# Solution key: string states of one hole in an Ising antiferromagnet

## Problem

One hole moves in the Néel state of a model antiferromagnet with coordination number $z\ge 3$. Neighbouring spins 1/2 interact through $J S^z_iS^z_j$ with $J>0$, and the hole exchanges places with a neighbouring spin with amplitude $-t$, $t>0$. Paths are taken as retraceable. Find the low-lying energies $E_n$ and the weights $Z_n$ of the bare hole state in them for $J\ll t$ at fixed $n$. Evaluate them for the simple cubic lattice, $z=6$.

**Result to be shown.** Let

$$\tau=t\sqrt{z-1},\qquad s=\frac{(z-2)J}{2},\qquad \xi=\left(\frac{\tau}{s}\right)^{1/3},$$

and let $-a_n$ be the $n$-th zero of the Airy function Ai, with $a_1=$ 2.338. Then

$$E_n=-2\tau+a_n\,\tau^{1/3}s^{2/3}-\frac{(z-1)J}{2}+O(J^{4/3}),\qquad Z_n\simeq\frac{z\sqrt{z-1}}{2(z-2)}\,\frac{J}{t}.$$

## Common starting point

Energies are measured from that of the bare hole, which sits at its starting site in the otherwise perfect Néel state. After $l$ steps without backtracking, the hole has displaced $l$ spins by one site each. Retraceability means that different strings are different orthogonal states, that the hole undoes a string by walking back along it, and that a string does not touch itself. The states then form a tree: the root has $z$ neighbours, and every other state has one predecessor and $z-1$ successors. A tree has no loops, so the phases of the states can be chosen to make every hopping element $-t$.

A parallel bond costs $J/2$ more than an antiparallel one. The first displaced spin has $z-1$ parallel bonds to undisturbed spins, and each later one has $z-2$. Bonds between consecutive displaced spins remain antiparallel, and the hole removes $z$ bonds wherever it sits. Hence

$$V_0=0,\qquad V_l=\frac J2\big[(z-1)+(l-1)(z-2)\big]=sl+\frac J2\quad(l\ge1).$$

## Derivation A: recursion on the tree and Bessel functions

**Green function.** Let $G(E)$ be the diagonal element of $(E-H)^{-1}$ in the bare hole state. Let $R_l$ be the corresponding element for a state at level $l$ after its link to level $l-1$ is cut. Block inversion gives

$$G=\frac1{E-zt^2R_1},\qquad R_l=\frac1{E-V_l-\tau^2R_{l+1}}.$$

Substituting $R_l=-u_l/(\tau u_{l-1})$ makes the recursion linear:

$$\tau(u_{l-1}+u_{l+1})=(V_l-E)\,u_l,\qquad l\ge1.$$

Write $\mathcal J_\nu(x)$ for the Bessel function of the first kind. It obeys $\mathcal J_{\mu-1}+\mathcal J_{\mu+1}=(2\mu/x)\mathcal J_\mu$, so one solution is

$$u_l=\mathcal J_{\nu+l}(x),\qquad x=\frac{2\tau}{s},\qquad \nu=\frac{J/2-E}{s}.$$

The hopping operator on a branch has norm at most $2\tau$. For large $l$ this gives $|R_l|\le 1/(V_l-2\tau-E)\to0$, so $u_l/u_{l-1}\to0$. An admixture of the second Bessel solution would make this ratio grow, so the solution above is the required one. With $\kappa=z/(z-1)$,

$$G(E)=\frac{\mathcal J_\nu(x)}{D(E)},\qquad D(E)=E\,\mathcal J_\nu(x)+\kappa\tau\,\mathcal J_{\nu+1}(x).$$

**Energies.** The poles satisfy $D=0$. For $J\ll t$ both $x=2\xi^3$ and $\xi$ are large. In the transition region, where $y=(\nu-x)/\xi$ stays bounded, the standard asymptotic form is

$$\mathcal J_{x+\xi y}(x)=\frac1\xi\left[\mathrm{Ai}(y)+O(\xi^{-2})\right],$$

and it may be differentiated with respect to $y$. Thus $\mathcal J_{\nu+1}-\mathcal J_\nu\simeq\xi^{-2}\mathrm{Ai}'(y)$. In this region $E\simeq-2\tau$, and

$$-2+\kappa=-\frac{z-2}{z-1}.$$

The pole condition becomes

$$\mathrm{Ai}(y)=\frac b\xi\,\mathrm{Ai}'(y)+O(\xi^{-2}),\qquad b=\frac z{z-2},$$

with the solutions $y=-a_n+b/\xi+O(\xi^{-2})$.

No pole lies at $\nu\ge x$. There the Bessel recurrence gives $0<\mathcal J_{\nu+1}/\mathcal J_\nu<1$, while $E\le J/2-2\tau<-\kappa\tau$ for small $J/t$. The counting therefore starts at $a_1$. From $E=J/2-s(x+\xi y)$ follows

$$E_n=-2\tau+a_ns\xi+\frac J2-sb+O(s/\xi).$$

Since $s\xi=\tau^{1/3}s^{2/3}$ and $sb=zJ/2$, this is the stated energy.

**Weights.** $Z_n$ is the residue of $G$, that is, $\mathcal J_\nu/D'(E)$ at the pole. There

$$\mathcal J_\nu\simeq b\,\xi^{-2}\mathrm{Ai}'(-a_n).$$

Because $d\nu/dE=-1/s$, the leading part of the derivative is

$$D'(E)\simeq-\frac{\tau}{s}(-2+\kappa)\,\xi^{-2}\mathrm{Ai}'(-a_n)=\frac{z-2}{z-1}\,\frac\tau s\,\xi^{-2}\mathrm{Ai}'(-a_n).$$

The quotient is

$$Z_n\simeq\frac{z(z-1)}{(z-2)^2}\,\frac s\tau=\frac{z\sqrt{z-1}}{2(z-2)}\,\frac Jt.$$

## Derivation B: symmetric states and an envelope equation

**Half-line.** Let $|l\rangle$ be the normalised sum of all strings of length $l$. There are $N_0=1$ and $N_l=z(z-1)^{l-1}$ of them. The Hamiltonian maps these states among themselves, with

$$\langle l+1|H|l\rangle=-t\sqrt{N_{l+1}/N_l}.$$

This equals $-t\sqrt z$ on the first link and $-\tau$ on all others. The bare hole is $|0\rangle$, so states with $Z_n\neq0$ can be sought in this sector.

**Envelope.** Let $\psi_l$ be the amplitudes of an eigenstate. Set $F(l)=\psi_l$ for $l\ge1$ and $F(0)=\sqrt{z/(z-1)}\,\psi_0$. Every equation with $l\ge1$ then has the uniform form

$$(E-V_l)F(l)=-\tau\,[F(l-1)+F(l+1)].$$

Near the lower band edge $F$ varies slowly, so $F(l-1)+F(l+1)\simeq2F+F''$ and

$$-\tau F''+\left(sl+\frac J2\right)F=(E+2\tau)F.$$

**Boundary condition.** The equation at $l=0$ reads $EF(0)=-\kappa\tau F(1)$ with $\kappa=z/(z-1)$. Setting $E\simeq-2\tau$ and $F(1)\simeq F(0)+F'(0)$ gives

$$F(0)=b\,F'(0),\qquad b=\frac z{z-2}.$$

To this order $F$ extrapolates linearly to zero at $l=-b$.

**Energies.** With $r=l+b$ the potential is $sr+J/2-sb=sr-(z-1)J/2$, and $F=0$ at $r=0$. The decaying solution is

$$F=C\,\mathrm{Ai}\!\left(\frac r\xi-a_n\right),\qquad E_n=-2\tau+a_n\tau^{1/3}s^{2/3}-\frac{(z-1)J}2.$$

The first omitted kinetic term, $\tau F''''/12$, is of order $\tau/\xi^4=s/\xi\propto J^{4/3}$ relative to $F$.

**Weights.** To leading order the norm is an integral. The antiderivative of $\mathrm{Ai}^2(y)$ is $y\,\mathrm{Ai}^2-\mathrm{Ai}'^2$, so

$$1=\int_0^\infty F^2\,dr=C^2\xi\,\mathrm{Ai}'(-a_n)^2.$$

The slope at the wall therefore satisfies $F'^2=C^2\mathrm{Ai}'(-a_n)^2/\xi^2=\xi^{-3}=s/\tau$ for every fixed $n$. Finally,

$$Z_n=\psi_0^2=\frac{z-1}z\,b^2F'^2=\frac{z(z-1)}{(z-2)^2}\,\frac s\tau,$$

in agreement with derivation A.

## Simple cubic lattice

For $z=6$ one has $\tau=\sqrt5\,t$ and $s=2J$, so

$$E_n\simeq-2\sqrt5\,t+a_n\,5^{1/6}\,2^{2/3}\,t^{1/3}J^{2/3}-\frac{5J}2,\qquad Z_n\simeq\frac{3\sqrt5}4\,\frac Jt.$$

The table uses two assumed ratios $J/t$. The numerical entries come from the pole of $G$ in the first row, and from the half-line matrix cut off after 200 states in the second.

| $J/t$ (assumed) | $E_1/t$, formula | $E_1/t$, numerical | $Z_1t/J$, formula | $Z_1t/J$, numerical |
|---|---|---|---|---|
| 0.01 | −4.2719 | −4.2713 | 1.677 | 1.497 |
| 0.0002 | −4.4560 | −4.4560 | 1.677 | 1.660 |

The numerical weight ratio lies closer to its limiting value at the smaller $J/t$.

The plot below shows the two lowest string energies against $J/t$ for $z=$ 6, from the poles of $G$ and from the formula for $E_n$. Both levels rise from the band edge $-2\tau$ and separate as $J/t$ grows. The formula follows the poles closely at small $J/t$ and falls below them towards the right-hand side.

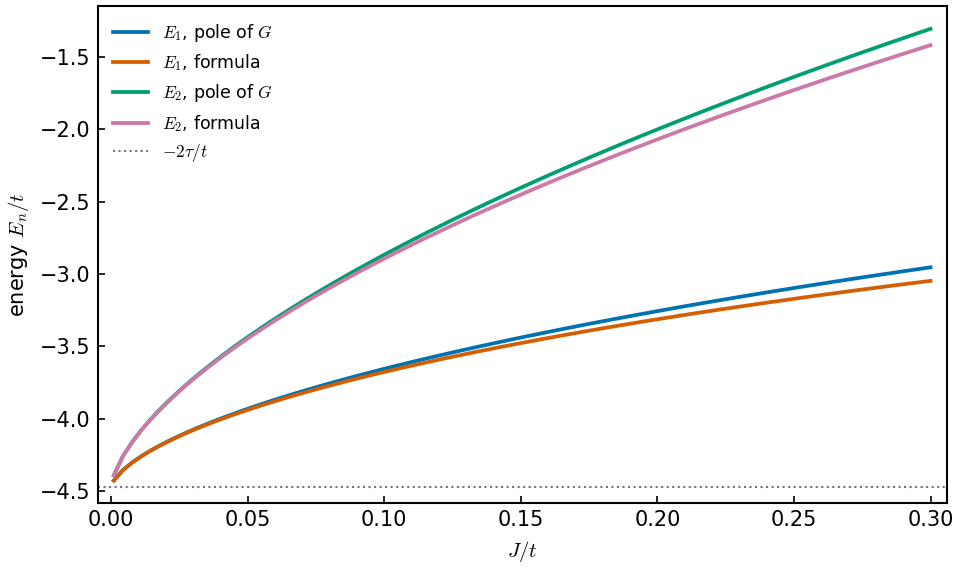

## What each route assumes

**Both routes** assume retraceable, non-touching strings, the resulting linear potential, $z\ge3$, and $J\ll t$ at fixed $n$ for the final formulas.

**Derivation A** uses no smallness of $J/t$ up to and including $G(E)$, which therefore holds for every $J/t>0$ within the tree model. The limit enters through the transition-region form of the Bessel functions.

**Derivation B** assumes, from the differential equation for $F$ onwards, that the amplitude varies slowly with string length, which requires $\xi\gg1$. It also uses the symmetry between strings of equal length. It yields the wave function directly, and the weight follows from normalisation instead of a residue.